# Choosing the coupling for a magnetic interface level

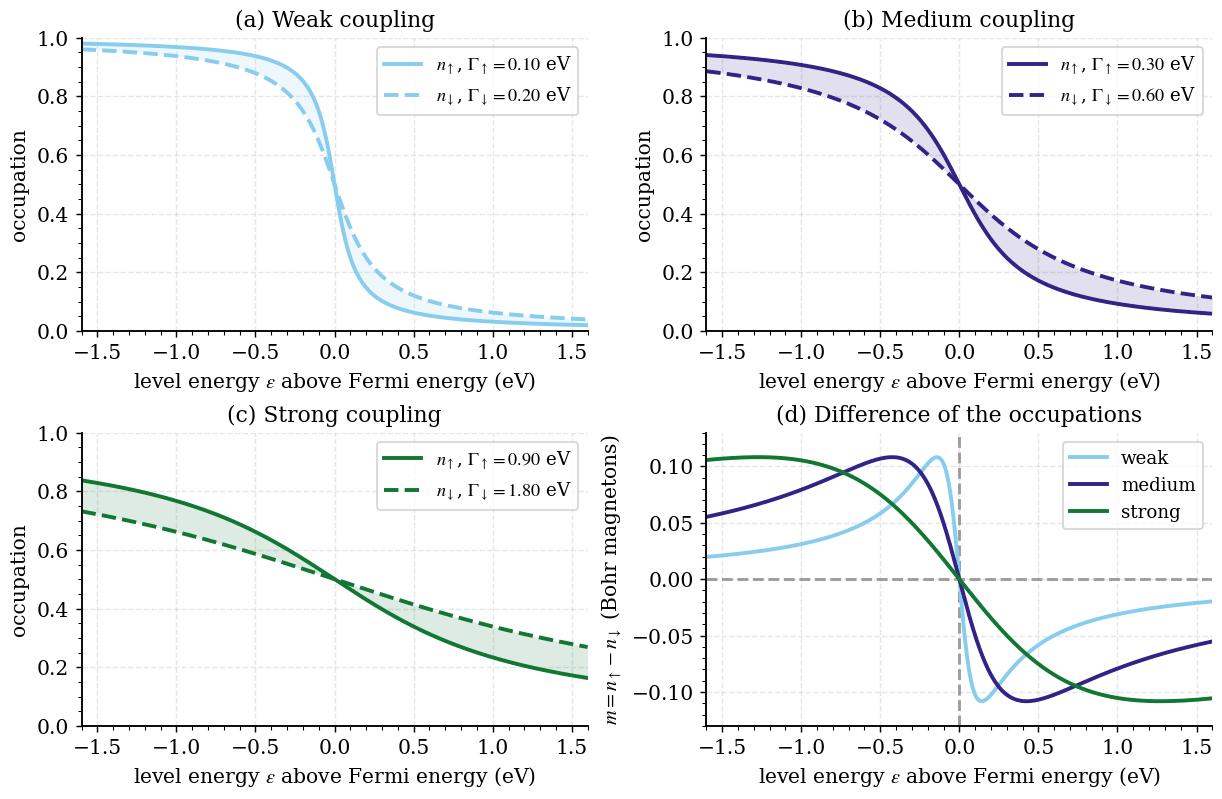

**Problem.** An electronic level in an insulator touches a ferromagnetic metal. The level has no spin splitting of its own, but it exchanges electrons with the metal at different rates for majority (↑) and minority (↓) spin. This broadens it to half-widths $\Gamma_\uparrow$ and $\Gamma_\downarrow$, and the unequal widths induce a moment $m$, positive when parallel to the majority spin. Three interfaces are on offer: weak, medium and strong coupling, all with $\Gamma_\downarrow = 2\Gamma_\uparrow$. Choose one for each task:

- **A.** A gate moves the level from 0.1 eV below the Fermi energy to 0.1 eV above. The moment should change as much as possible.
- **B.** The level sits 0.4 eV above the Fermi energy. The moment should be as large as possible, with either sign.
- **C.** Levels are scattered from 0.9 to 1.6 eV below the Fermi energy. All should carry nearly the same, large moment.

The curves are for a model of independent electrons at zero temperature, with a very wide metal band. The widths are model inputs, not data for a particular interface.

## Solution

**A: weak.** In panel (d), compare the curves one small tick either side of zero. The light blue curve goes from about $+0.10$ to $-0.10$ Bohr magnetons, a change of 0.20. The dark blue one manages about 0.10 in total, and the green one less than 0.04.

The reason is visible in panels (a) to (c). Above the Fermi energy the dashed curve lies on top, because the broader minority line has more of its tail at filled energies. Below the Fermi energy it has more of its tail at empty ones, and the order flips. The narrower the lines, the less the level has to move for this exchange to develop.

**B: medium.** At $+0.4$ eV the light blue curve is already on its way back to zero, and the green one is still on its way down. Only the dark blue curve is at its extremum. The moment there points against the majority spin.

**C: strong.** Over the left part of panel (d), from $-0.9$ eV to the edge, green stays between 0.10 and 0.11. Dark blue falls from about 0.085 to 0.055 over the same range, so scattered levels would carry clearly different moments.

## The rule behind the three answers

Compare the heights of the three maxima in panel (d). Coupling nine times stronger buys no larger peak moment. Each occupation depends only on the ratio of the level energy $\varepsilon$ to the width, so multiplying both widths by three stretches the curve sideways by three and leaves its height alone. That height $h$ is set by the contrast between the widths:

$$\sin(\pi h)=\frac{\Gamma_\downarrow-\Gamma_\uparrow}{\Gamma_\downarrow+\Gamma_\uparrow}=\frac13 .$$

Put your reading of the peak into the left side to check it.

The position of the peak is set by the geometric mean of the widths:

$$|\varepsilon|_{\text{peak}}=\sqrt{\Gamma_\uparrow\Gamma_\downarrow}.$$

So for a fixed width ratio, the design step is to match this mean to the distance of the level from the Fermi energy.

Try it where the choice is a tie. On the left of panel (d), dark blue and green cross near $-0.73$ eV, with a moment just under 0.095. An interface with $\Gamma_\uparrow\approx0.52$ eV and $\Gamma_\downarrow\approx1.04$ eV would put its peak there and raise the moment to the common height, a gain of about one seventh. Even at the tie, then, the two stock options give up little.

One check remains before ordering the weak interface for task A. The model leaves out the repulsion energy $U$ between two electrons on the level. Repulsion moves the reversal to $\varepsilon=-U/2$, so the gate range must move with it. How large the moment is on either side is harder to predict. A mean-field calculation, in which each spin feels only the average occupation of the other, is sure to give a single answer only for

$$U<\pi\sqrt{\Gamma_\uparrow\Gamma_\downarrow},$$

which is 0.44 eV for weak coupling but 4.0 eV for strong. Beyond that limit it can offer two opposite moments at the same level energy. This is a failure of the approximation, not a switch with memory: the true equilibrium moment has one value, and it is zero at the reversal. The interface that switches most readily is also the one that soonest needs a better calculation.